**How does the phase between mask orders respond to a change at the edges?**

A mask has openings of width w = 300 nm at pitch p = 400 nm in an opaque background. Light of vacuum wavelength 193 nm arrives at normal incidence in one polarisation. Each edge carries a complex displacement b = br + i·bi, with br = 0 and bi = 5 nm. What happens to the phase of the first order relative to the zeroth if one of these is changed?

A. w becomes 200 nm.
B. p becomes 600 nm.
C. bi becomes −5 nm.
D. br becomes 3 nm.

All other quantities, including the wavelength, stay fixed. Since p exceeds the wavelength, the first orders propagate in vacuum behind the mask.

**The result needed**

Place x = 0 at the centre of an opening and use the time factor exp(−iωt). Phase means the argument of the complex amplitude. The ideal field behind the mask is 1 in the opening and 0 outside. The true field departs from it in a layer at each edge that is narrow compared with p and w. The integral of this departure over x is b, so each layer acts as a point source of strength b. A positive real b widens the opening.

The zeroth order weights both edge sources by 1, the first order by cos(2πx/p) at x = ±w/2:

A₀ = (w + 2b)/p
A₁ = sin(πw/p)/π + (2b/p) cos(πw/p)

For 0 < w < p both ideal amplitudes are positive. To first order in b, each phase is the imaginary part of the edge term divided by the ideal amplitude:

φ₀ = 2bi/w
φ₁ = (2π·bi/p) cot(πw/p)
Δφ = φ₁ − φ₀ = 2bi[(π/p) cot(πw/p) − 1/w]

**Prediction by reasoning**

At the start πw/p = 3π/4, where the cosine is negative. The edges turn the first order backward and the zeroth forward, so both parts make Δφ negative.

A. Now w = p/2, and the edges sit at zeros of cos(2πx/p). φ₁ vanishes, but φ₀ grows as 1/w. To see which wins, set u = πw/p, so that Δφ = (2π·bi/p)(cot u − 1/u). The bracket has the slope 1/u² − 1/sin²u, which is negative because 0 < sin u < u for 0 < u < π. Narrowing the opening therefore raises Δφ: it becomes less negative.

B. Again w = p/2 and φ₁ vanishes, but φ₀ keeps its value. Δφ rises, and further than in A.

C. Δφ is proportional to bi, so it reverses sign at equal size.

D. A real b changes the sizes of the amplitudes without turning them. Δφ stays the same to first order in b.

**Calculation**

Phases in degrees, to first order in b:

| Case | φ₁ | φ₀ | Δφ | Change in Δφ |
|---|---|---|---|---|
| Start | -4.50 | 1.91 | -6.41 | – |
| A | 0 | 2.86 | -2.86 | +3.55 |
| B | 0 | 1.91 | -1.91 | +4.50 |
| C | 4.50 | -1.91 | 6.41 | +12.82 |
| D | -4.50 | 1.91 | -6.41 | 0 |

In A and B all of the phase comes from the zeroth order, and Δφ = −2bi/w.

Why does narrowing the opening raise Δφ even though φ₀ grows? The plot shows both phases and their difference against w, to first order in b, with p = 400 nm, br = 0 and bi = 5 nm held fixed. Toward smaller w both phases rise, but φ₁ rises faster, so Δφ becomes less negative.

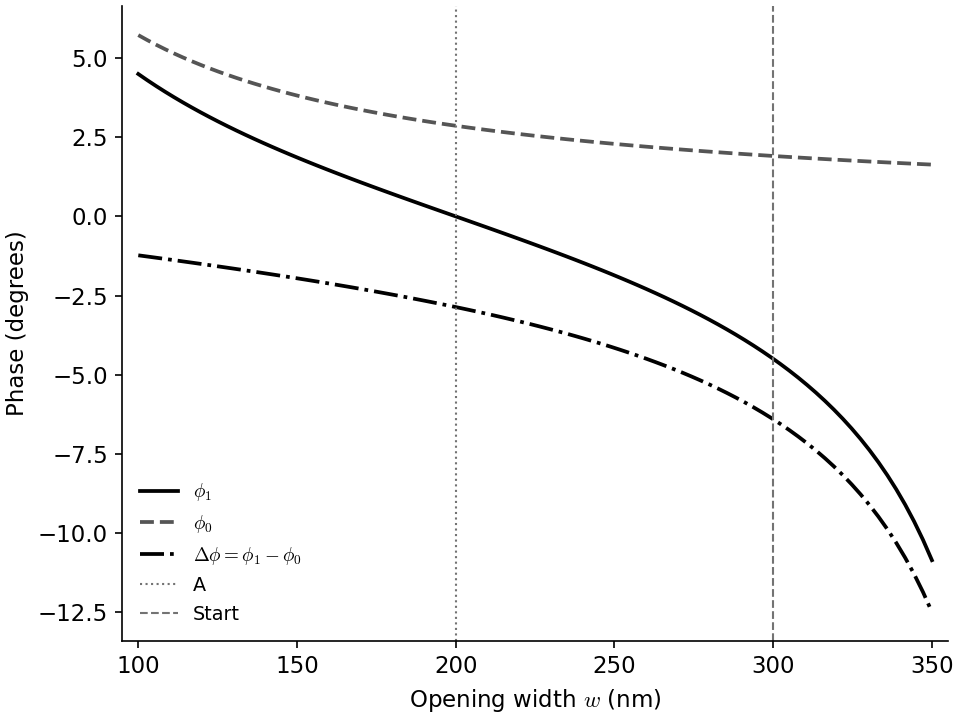

The arguments of A₀ and A₁ taken without expansion give Δφ = -6.40° at the start and -6.58° in D. The difference between these two values is of second order in b.